# Degenerate thermopower of a non-parabolic Kane band

## The band, the conventions and the result

A carrier has charge $q$, with $q=-e$ for electrons and $e>0$. Its energy $E$ is measured from the band edge into the band. Each of $N_v$ equivalent isotropic valleys obeys

$$\frac{\hbar^2k^2}{2m}=\gamma(E)=E(1+\alpha E),\qquad \alpha>0,$$

where $m$ is the band-edge mass and a prime means $d/dE$. Hence $\gamma'=1+2\alpha E$ and $\gamma''=2\alpha$.

This form follows from two coupled bands. Take edges at $0$ and $-E_g$ and a coupling $Pk$. The eigenvalue condition is $E(E+E_g)=P^2k^2$. Division by $E_g$ gives the dispersion above, with $\alpha=1/E_g$ and $\hbar^2/2m=P^2/E_g$.

The relaxation time is taken as

$$\tau(E)=A\,\frac{\gamma^r}{\gamma'},$$

with $A$ and $r$ independent of energy. The thermopower $S$ is defined at zero electric current by $\mathbf F^*=S\nabla T$. Here $\mathbf F^*=\mathbf F-\nabla\mu/q$ is the electric field $\mathbf F$ corrected for the gradient of the chemical potential $\mu$.

For a degenerate band, to leading order in temperature, the result is

$$\boxed{S=\frac{\pi^2k_B^2T}{3q}\left[\left(r+\tfrac32\right)\frac{\gamma'}{\gamma}-\frac{2\gamma''}{\gamma'}\right]_{E_F}}$$

Two derivations follow. The first applies a temperature gradient and finds the field that stops the current. The second keeps the temperature uniform, applies a field and finds the heat carried by the current.

**Where the factor $\gamma'$ in $\tau$ comes from.** For elastic, isotropic scattering with an energy-independent matrix element, Fermi's golden rule makes the scattering rate proportional to the density of states. That density is found below to go as $\gamma^{1/2}\gamma'$. Such scattering therefore has $r=-1/2$.

## Derivation 1: temperature gradient and open circuit

### Step 1. Solve the linearised Boltzmann equation

In the steady state, with a relaxation time,

$$\mathbf v\cdot\nabla f_0+\frac{q\mathbf F}{\hbar}\cdot\nabla_{\mathbf k}f_0=-\frac{\delta f}{\tau}.$$

The local equilibrium function is $f_0=[1+e^{(E-\mu)/k_BT}]^{-1}$. Its two gradients are

$$\nabla f_0=\left(-\frac{\partial f_0}{\partial E}\right)\left[\nabla\mu+\frac{E-\mu}{T}\nabla T\right],\qquad \nabla_{\mathbf k}f_0=\hbar\mathbf v\,\frac{\partial f_0}{\partial E}.$$

Insertion gives

$$\delta f=\tau\left(-\frac{\partial f_0}{\partial E}\right)\mathbf v\cdot\left[q\mathbf F^*-\frac{E-\mu}{T}\nabla T\right].$$

### Step 2. Form the current

The current density is $q$ times the sum of $\mathbf v\,\delta f$ over states. In an isotropic valley the angular average of $v_iv_j$ is $v^2\delta_{ij}/3$. Define

$$\Xi(E)=\tfrac13\,g(E)\,v^2\tau,\qquad K_n=\int_0^\infty \Xi(E)\,(E-\mu)^n\left(-\frac{\partial f_0}{\partial E}\right)dE,$$

where $g$ is the density of states per volume, with spin and valleys included. Then

$$\mathbf J=q^2K_0\,\mathbf F^*-\frac{q}{T}K_1\nabla T.$$

Setting $\mathbf J=0$ gives

$$S=\frac{K_1}{qT\,K_0}.$$

### Step 3. Find the transport function of the Kane band

Differentiating the dispersion with respect to $k$ gives $\hbar^2k/m=\gamma'\,dE/dk$. The speed is therefore

$$v=\frac{\hbar k}{m\gamma'},\qquad v^2=\frac{2\gamma}{m\gamma'^2}.$$

The states up to energy $E$ number $N_vk^3/3\pi^2$ per volume. Their energy derivative is

$$g=\frac{N_v}{2\pi^2}\left(\frac{2m}{\hbar^2}\right)^{3/2}\gamma^{1/2}\gamma'.$$

The product of these factors is

$$\Xi=\frac{N_v}{3\pi^2m}\left(\frac{2m}{\hbar^2}\right)^{3/2}\frac{\gamma^{3/2}}{\gamma'}\,\tau
=C\,\frac{\gamma^{r+3/2}}{\gamma'^2},$$

with $C$ independent of energy. The powers of $\gamma'$ can be counted: the density of states brings $+1$, the squared speed $-2$ and the relaxation time $-1$.

### Step 4. Expand for a degenerate band

Put $x=(E-\mu)/k_BT$. The thermal weight per unit $x$ becomes

$$w(x)=\frac{1}{4\cosh^2(x/2)}.$$

It is even, and its integral over all $x$ is 1. For its second moment, use $w=\sum_{j\ge1}(-1)^{j+1}j\,e^{-jx}$ at $x>0$:

$$\int_{-\infty}^{\infty}x^2w\,dx=4\sum_{j=1}^{\infty}\frac{(-1)^{j+1}}{j^2}=\frac{\pi^2}{3}.$$

With $\mu\gg k_BT$, the lower limit $E=0$ can be moved to $-\infty$ in the moments, since the weight there carries a factor $e^{-\mu/k_BT}$. Expanding $\Xi$ about $\mu$ gives

$$K_0=\Xi(\mu)+O(T^2),\qquad K_1=\frac{\pi^2}{3}(k_BT)^2\,\Xi'(\mu)+O(T^4).$$

The constant term of $\Xi$ drops out of $K_1$ because $xw$ is odd. At fixed density $\mu$ differs from $E_F$ by a term of order $T^2$, which changes $S$ at order $T^3$. To leading order,

$$S=\frac{\pi^2k_B^2T}{3q}\left.\frac{d\ln\Xi}{dE}\right|_{E_F}.$$

### Step 5. Differentiate

From $\ln\Xi=\ln C+(r+\tfrac32)\ln\gamma-2\ln\gamma'$,

$$\frac{d\ln\Xi}{dE}=\left(r+\tfrac32\right)\frac{\gamma'}{\gamma}-\frac{2\gamma''}{\gamma'},$$

which gives the boxed result.

## Derivation 2: Peltier heat from displaced Fermi spheres

### Step 1. Split the warm electron gas into cold ones

Let the temperature be uniform and apply a field $\mathbf F$. The Fermi function is a weighted sum of step functions:

$$f_0(E)=\int d\varepsilon\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\theta(\varepsilon-E).$$

Integration of the weight from $E$ to infinity proves this. With a relaxation time that does not depend on occupation, the response is linear in $f_0$. Each cold gas, with its own Fermi energy $\varepsilon$, can therefore be treated separately and the currents added with the same weight.

### Step 2. Displace one cold sphere

A cold gas fills a sphere of radius $\kappa$ in each valley. During the time $\tau$ the field moves its surface by

$$\delta\mathbf k=\frac{q\tau\mathbf F}{\hbar}.$$

At an angle $\theta$ from the field, the added thickness is $\delta k\cos\theta$. The carriers there have velocity component $v\cos\theta$ along the field. With $2N_v/(2\pi)^3$ states per volume of $k$-space, the current is

$$j=qv\,\frac{2N_v}{8\pi^3}\,\kappa^2\,\delta k\int\cos^2\theta\,d\Omega
=\frac{q^2N_v\kappa^2v\tau}{3\pi^2\hbar}\,F,$$

because the angular integral is $4\pi/3$. Inserting $v=\hbar\kappa/(m\gamma')$ gives the conductivity

$$\sigma_0(\varepsilon)=\frac{N_v\kappa^3}{3\pi^2}\,\frac{q^2\tau}{m\gamma'}.$$

This is the Drude form, with the density enclosed by the sphere and the transport mass $m\gamma'$.

### Step 3. Count the heat

The displaced carriers of this sphere sit at energy $\varepsilon$. Each carries heat $\varepsilon-\mu$ and charge $q$, so the heat current is $(\varepsilon-\mu)j/q$. The Peltier coefficient $\Pi$ is the ratio of total heat current to total electric current:

$$\Pi=\frac1q\,\frac{\displaystyle\int(\varepsilon-\mu)\,\sigma_0\left(-\frac{\partial f_0}{\partial\varepsilon}\right)d\varepsilon}{\displaystyle\int\sigma_0\left(-\frac{\partial f_0}{\partial\varepsilon}\right)d\varepsilon}.$$

### Step 4. Average with a generating function

Write $\varepsilon=\mu+k_BTx$ and expand the logarithm of the conductivity:

$$\ln\sigma_0=\ln\sigma_0(\mu)+sx+cx^2+\dots,\qquad s=k_BT\left.\frac{d\ln\sigma_0}{d\varepsilon}\right|_\mu .$$

Here $s$ is of order $T$ and $c$ of order $T^2$. The term $cx^2$ is even. By itself it gives no mean $x$, and together with $s$ it enters at order $T^3$. The leading mean of $x$ therefore follows from the exponential $e^{sx}$.

Use the occupation $p=1/(1+e^x)$ as the variable. Then $w\,dx=-dp$ and $e^{x}=(1-p)/p$. For $|s|<1$ the average becomes a beta function:

$$M(s)=\int_{-\infty}^{\infty}e^{sx}w\,dx=\int_0^1p^{-s}(1-p)^s\,dp=\Gamma(1-s)\Gamma(1+s)=\frac{\pi s}{\sin\pi s}.$$

The mean of $x$ is the logarithmic derivative of $M$:

$$\frac{M'(s)}{M(s)}=\frac1s-\pi\cot\pi s=\frac{\pi^2}{3}s+O(s^3).$$

Thus $\Pi=(k_BT/q)\,\pi^2s/3$ to leading order. The Kelvin relation $\Pi=TS$ turns this into

$$S=\frac{\pi^2k_B^2T}{3q}\left.\frac{d\ln\sigma_0}{d\varepsilon}\right|_{E_F}.$$

### Step 5. Differentiate along the sphere radius

Since $\gamma=\hbar^2\kappa^2/2m$, the relaxation time goes as $\kappa^{2r}/\gamma'$. The identity

$$\gamma'^2=(1+2\alpha\varepsilon)^2=1+4\alpha\gamma=1+u,\qquad u=\frac{2\alpha\hbar^2\kappa^2}{m},$$

expresses $\gamma'$ through the radius. The conductivity becomes

$$\sigma_0\propto\frac{\kappa^{2r+3}}{1+u}.$$

Its logarithmic derivative is

$$\frac{d\ln\sigma_0}{d\kappa}=\frac1\kappa\left[2r+3-\frac{2u}{1+u}\right].$$

Division by $d\varepsilon/d\kappa=\hbar v=\hbar^2\kappa/(m\gamma')$ converts it to an energy derivative. With $m\gamma'/(\hbar^2\kappa^2)=\gamma'/(2\gamma)$,

$$\frac{d\ln\sigma_0}{d\varepsilon}=\frac{\gamma'}{\gamma}\left[r+\frac32-\frac{u}{1+u}\right].$$

Finally $u/(1+u)=4\alpha\gamma/\gamma'^2=2\gamma\gamma''/\gamma'^2$. The last term is therefore $-2\gamma''/\gamma'$, and the boxed result follows again.

## What each route assumes

**Both routes** assume:

- isotropic, equivalent Kane valleys and a single occupied carrier band;
- a relaxation time $A\gamma^r/\gamma'$ that depends on energy alone within the band;
- linear response, with the scatterers in equilibrium at the local temperature;
- degeneracy, with $\Xi$ or $\sigma_0$ smooth over the thermal energy range about $E_F$.

**Derivation 1** further assumes that a local temperature and a local chemical potential exist along the gradient. It obtains $S$ from the open-circuit condition, without a reciprocity relation.

**Derivation 2** needs no temperature gradient. It assumes that the response is linear in the equilibrium occupation, so that cold spheres can be superposed. It also assumes the Kelvin relation, which follows from Onsager reciprocity for a time-reversal-symmetric system without a magnetic field.

## Comparison with a parabolic band

Consider a parabolic band with the same density, the same $N_v$ and the constant mass $m_t=m\gamma'(E_F)$. Its relaxation time goes as $E^r$. Equal density means equal Fermi radius $k_F$, so its Fermi energy is

$$E_p=\frac{\hbar^2k_F^2}{2m_t}=\frac{\gamma}{\gamma'}.$$

Setting $\alpha=0$ in the general result, with this Fermi energy, gives

$$S_p=\frac{\pi^2k_B^2T}{3q}\left(r+\tfrac32\right)\frac{\gamma'}{\gamma}.$$

This is the first term of the Kane result. The ratio of the two thermopowers is

$$\frac{S}{S_p}=1-\frac{1}{r+\frac32}\,\frac{u}{1+u},\qquad u=4\alpha\gamma(E_F).$$

For $r\ge-1/2$ the ratio lies between 0 and 1. The Kane thermopower then has the sign of $q$ and a smaller magnitude than the parabolic one. The constant-mass band has the right speed at the Fermi surface, but it omits the growth of the mass with energy. That growth lowers the slope of $\ln\Xi$ twice: once through $gv^2$ and once through $\tau$.

For $-3/2<r<-1/2$ the bracket changes sign where $u/(1+u)=r+\tfrac32$, that is, at

$$u=\frac{r+\frac32}{-r-\frac12}.$$

### The case $r=-1/2$

Here the bracket simplifies to

$$\frac{\gamma'}{\gamma}\,\frac{1}{1+u}=\frac{1}{\gamma\gamma'},\qquad\text{so}\qquad S=\frac{\pi^2k_B^2T}{3q\,\gamma\gamma'},\qquad \frac{S}{S_p}=\frac{1}{\gamma'^2}.$$

Two consequences help in reading a plot of thermopower against doping.

**Slope.** At fixed temperature and band parameters, $u$ is proportional to $n^{2/3}$, and $\gamma\gamma'$ is proportional to $u\sqrt{1+u}$. Hence

$$\frac{d\ln|S|}{d\ln n}=-\frac23\left[1+\frac{u}{2(1+u)}\right].$$

The slope runs from $-2/3$ at small $u$ to $-1$ at large $u$.

**Apparent mass.** Suppose the parabolic formula with $r=-1/2$ is used to extract a mass from $S$ and $n$. It returns

$$m_{\rm app}=\frac{3qS}{\pi^2k_B^2T}\,\frac{\hbar^2k_F^2}{2}=\frac{\gamma m}{\gamma\gamma'}=\frac{m}{\gamma'}.$$

The transport mass is $m\gamma'$. The extracted mass falls as the transport mass rises.

## Worked model of n-PbTe

Take n-type PbTe at 300 K with 2 × 10²⁰ electrons per cm³. The compiled low-temperature band gap is 0.19 eV (arXiv:2302.06325). The model assumes that this gap also holds at the stated temperature and sets $\alpha=1/E_g$. It further assumes 4 isotropic valleys, each with band-edge mass 0.1 $m_e$. The thermopowers below are results of this model.

**1. Fermi radius and $\gamma$.** From $k_F=(3\pi^2n/N_v)^{1/3}$ one obtains 1.14 nm⁻¹. Then $\gamma=\hbar^2k_F^2/2m$ is 0.495 eV.

**2. Non-parabolicity.** The parameter $u=4\gamma/E_g$ is 10.4, and $\gamma'=\sqrt{1+u}$ is 3.38.

**3. Fermi energy.** Solving $\gamma'=1+2\alpha E_F$ gives

$$E_F=\frac{E_g}{2}(\gamma'-1),$$

which is 0.226 eV, or 8.74 times $k_BT$.

**4. Thermopower.** The table evaluates two assumed scattering exponents. The column "full integral" uses $S=K_1/(qTK_0)$ with the integrals evaluated numerically from the band edge and $\mu$ held at $E_F$. All thermopowers are in µV/K.

| $r$ | Kane, leading order | Parabolic, mass $m\gamma'$ | Kane, full integral | Full / leading |
|---|---:|---:|---:|---:|
| $-1/2$ | −4.38 | −50.0 | −5.54 | 1.26 |
| $+1/2$ | −54.4 | −100 | −52.9 | 0.972 |

The negative sign comes from $q=-e$. In both rows the leading-order Kane value has a smaller magnitude than the parabolic value. The last column shows the combined effect of the higher thermal terms and the finite band edge at this chemical potential.

How does the gap between the Kane and parabolic thermopowers change with doping? The figure shows both leading-order magnitudes for $r=-1/2$ against electron density, with the temperature held at 300 K, the gap at 0.19 eV, the band-edge mass at 0.1 $m_e$ and 4 valleys. The Kane curve lies lower and falls more steeply, so the gap widens on the logarithmic scale as the ratio $S/S_p=1/\gamma'^2$ decreases.

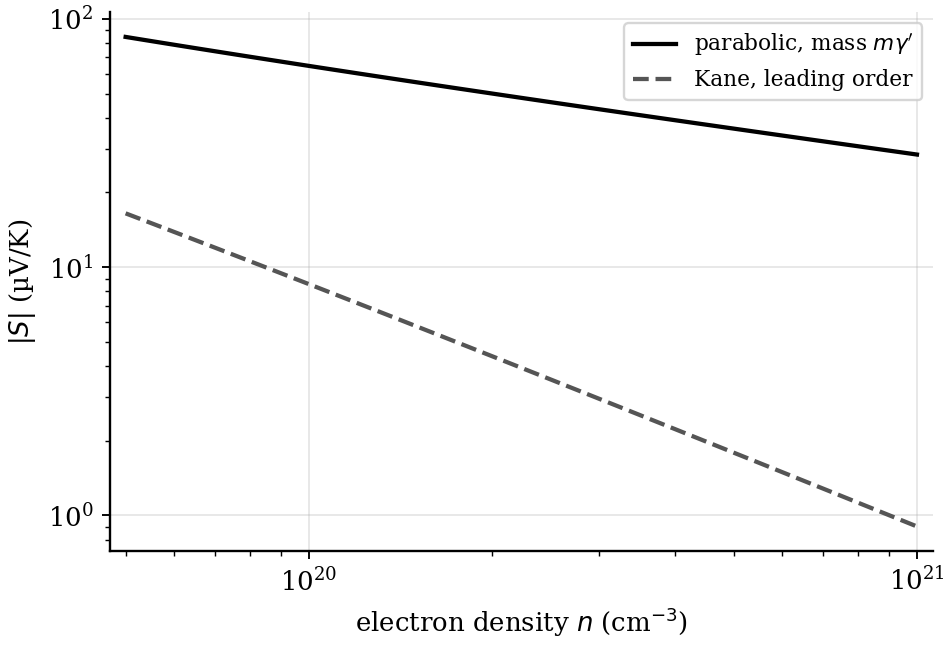

**5. Doping slope and apparent mass.** For $r=-1/2$ the leading-order slope $d\ln|S|/d\ln n$ is −0.971. The parabolic reading of $S$ gives an apparent mass of 0.0296 $m_e$, while the transport mass in the model is 0.338 $m_e$.